# Extrinsic transconductance: limits and scaling

**Student:** My asymmetric SOI transistor has a resistive drain. The drain resistor isn't in the gate–source loop. Why should it lower the transconductance?

**Lecturer:** Because its voltage drop changes the internal drain voltage, and the channel responds to that through its output conductance. Let's fix the premises. The signals are small and slow, the gate draws no current, and body and back gate have no influence on the current. The resistances $R_s$ and $R_d$ are constant, and drain current counts as positive into the drain. At the internal bias point the channel obeys

$$i=g_m v_{gs}'+g_d v_{ds}',$$

where primes mark voltages at the channel ends. All four parameters are positive. The extrinsic transconductance $G=i/v_{gs}$ is taken with the outer drain–source voltage constant, so $v_{ds}=0$. Then

$$v_{gs}'=v_{gs}-iR_s,\qquad v_{ds}'=-i(R_s+R_d).$$

Insert both and collect $i$:

$$G=\frac{g_m}{1+g_mR_s+g_d(R_s+R_d)}.$$

With $g_d=0$ your objection would hold: $R_d$ would drop out.

**Student:** If I change a resistor, the bias moves, and $g_m$ and $g_d$ move too. Doesn't that spoil every scaling argument?

**Lecturer:** At fixed outer voltages it would spoil arguments that change a resistor and hold $g_m$ and $g_d$ constant. So we compare devices at the same internal bias, with the outer voltages readjusted to make up for the resistive drops. Then the parameters can be varied one at a time.

## What dimensions decide

**Student:** Can't dimensional analysis give the result without the circuit?

**Lecturer:** Only part of it. The five quantities $G,g_m,g_d,R_s,R_d$ involve a single independent unit, ampere per volt. That leaves four dimensionless groups, for instance

$$y=\frac{G}{g_m},\quad s=g_mR_s,\quad d=g_mR_d,\quad k=\frac{g_d}{g_m}.$$

Dimensions say that $y$ is a function of $s,d,k$. The circuit supplies the function:

$$y=\frac{1}{1+\varepsilon},\qquad \varepsilon=(1+k)s+kd.$$

**Student:** So I'll put $N$ identical fins in parallel and dilute the resistance.

**Lecturer:** If each fin brings its own $R_s$ and $R_d$, conductances grow by $N$ and resistances fall by $N$. The groups $s,d,k$ stay put. You get $N$ times the current response, but the same fractional loss.

## One form for four parameters

**Student:** Four parameters, each small or large. Do I need eight expansions?

**Lecturer:** One pair will do. The denominator is linear in each parameter $x$, so write it as $P+Qx$ and define $x^*=P/Q$ and $u=x/x^*$. Then

$$G=\frac{G_<}{1+u},\qquad G_<=\frac{g_m}{P}.$$

For small and large $u$ the leading corrections are

$$G\simeq G_<(1-u),\qquad G\simeq G_>\left(1-\frac1u\right),\qquad G_>=\frac{G_<}{u}.$$

| $x$ | Crossover $x^*$ | Small-$x$ form $G_<$ | Large-$x$ form $G_>$ |
|---|---|---|---|
| $R_s$ | $\dfrac{1+g_dR_d}{g_m+g_d}$ | $\dfrac{g_m}{1+g_dR_d}$ | $\dfrac{g_m}{(g_m+g_d)R_s}$ |
| $R_d$ | $\dfrac{1+(g_m+g_d)R_s}{g_d}$ | $\dfrac{g_m}{1+(g_m+g_d)R_s}$ | $\dfrac{g_m}{g_dR_d}$ |
| $g_d$ | $\dfrac{1+g_mR_s}{R_s+R_d}$ | $\dfrac{g_m}{1+g_mR_s}$ | $\dfrac{g_m}{g_d(R_s+R_d)}$ |
| $g_m$ | $\dfrac{1+g_d(R_s+R_d)}{R_s}$ | $\dfrac{g_m}{1+g_d(R_s+R_d)}$ | $\dfrac{1}{R_s}$ |

At $x=x^*$ the two leading forms meet, and $G$ is half their common value.

$u=x/x^*$ is varied in the plot with the other three parameters held fixed, and $G$ and its two leading forms are shown divided by $G_<$. The full result follows $G_<$ far below the crossover and $G_>$ far above it, staying below both throughout.

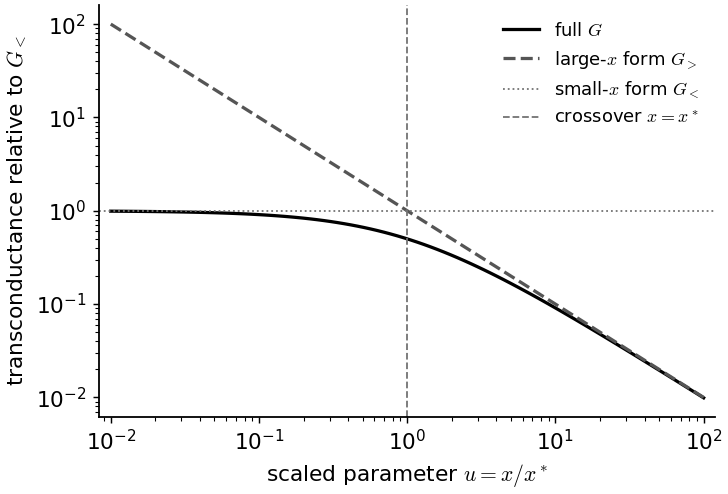

**Student:** I expected $1/R_s$ for a large source resistance. Your first row has an extra factor.

**Lecturer:** Let $R_s$ grow. The current tends to zero, and so does the drop across $R_d$, but the inner source potential $v_s=iR_s$ stays finite. The channel current vanishes in the limit:

$$g_m(v_{gs}-v_s)-g_dv_s=0,\qquad v_s=\frac{g_m}{g_m+g_d}\,v_{gs}.$$

Dividing by $R_s$ gives the table entry. The source follows the gate fully when $g_m$, rather than $R_s$, goes to infinity; that is the last row.

**Student:** And how near the crossover may I use the expansions?

**Lecturer:** Compare them with $G_</(1+u)$. The small-$u$ expansion has the relative error

$$1-(1-u)(1+u)=u^2,$$

and the large-$u$ one has

$$1-\frac1u\left(1-\frac1u\right)(1+u)=\frac1{u^2}.$$

Both lie below the true value. For a tolerance of 1 percent you need $u\le$ 0.100 or $u\ge$ 10.

## The resistive drain in numbers

**Student:** Then where does my device sit?

**Lecturer:** Take a model device with assumed values $g_m=$ 2 mS, $g_d=$ 0.25 mS, $R_s=$ 100 Ω and $R_d=$ 1200 Ω. These give $\varepsilon=$ 0.525 and $G=$ 1.31 mS, or 65.6 percent of $g_m$.

| Parameter | Crossover, others held | $u$ |
|---|---|---|
| $R_s$ | 578 Ω | 0.173 |
| $R_d$ | 4900 Ω | 0.245 |
| $g_d$ | 0.923 mS | 0.271 |
| $g_m$ | 13.2 mS | 0.151 |

Every parameter is below its crossover, yet every $u$ is above 0.100. So neither expansion meets the 1 percent tolerance for any of them; use the full formula.

**Student:** The drain resistor is much the larger one. Surely I should attack it first?

**Lecturer:** Ask whether you count ohms or shares. In $\varepsilon$, an ohm at the source weighs $g_m+g_d$ and an ohm at the drain weighs $g_d$. The source ohm costs

$$1+\frac{g_m}{g_d}$$

times as much, here 9. The shares are equal when $R_d/R_s$ has that same value. Your ratio is 12, so the drain has the larger share: 0.300 against 0.225. Removing $R_d$ altogether therefore gains more than removing $R_s$, though per ohm the source still wins.

**Student:** Then could I swap the terminals and put the resistive side at the source?

**Lecturer:** Suppose the channel keeps its $g_m$ and $g_d$ when reversed. The sum $R_s+R_d$ is unchanged, so the denominator changes by

$$\Delta=g_m(R_d-R_s).$$

This is positive for your device, and $G$ drops to 0.537 mS. Keep the resistive side at the drain.

**Student:** Fine. I'll build a better channel instead and multiply both $g_m$ and $g_d$ by $\lambda$.

**Lecturer:** With the resistances fixed, $\varepsilon$ becomes $\lambda\varepsilon$:

$$G(\lambda)=\frac{\lambda g_m}{1+\lambda\varepsilon}\;\longrightarrow\;\frac{g_m}{\varepsilon}=\frac{1}{R_s+(g_d/g_m)(R_s+R_d)}.$$

The ceiling is 3.81 mS, and half of it is reached at $\lambda=1/\varepsilon=$ 1.90. Doubling both conductances multiplies $G$ by 1.49, not by 2.

**Student:** So a better channel makes the same resistors matter more.

**Lecturer:** Yes: the fractional loss $\lambda\varepsilon/(1+\lambda\varepsilon)$ rises with $\lambda$. It stays constant if $R_s$ and $R_d$ both shrink as $1/\lambda$.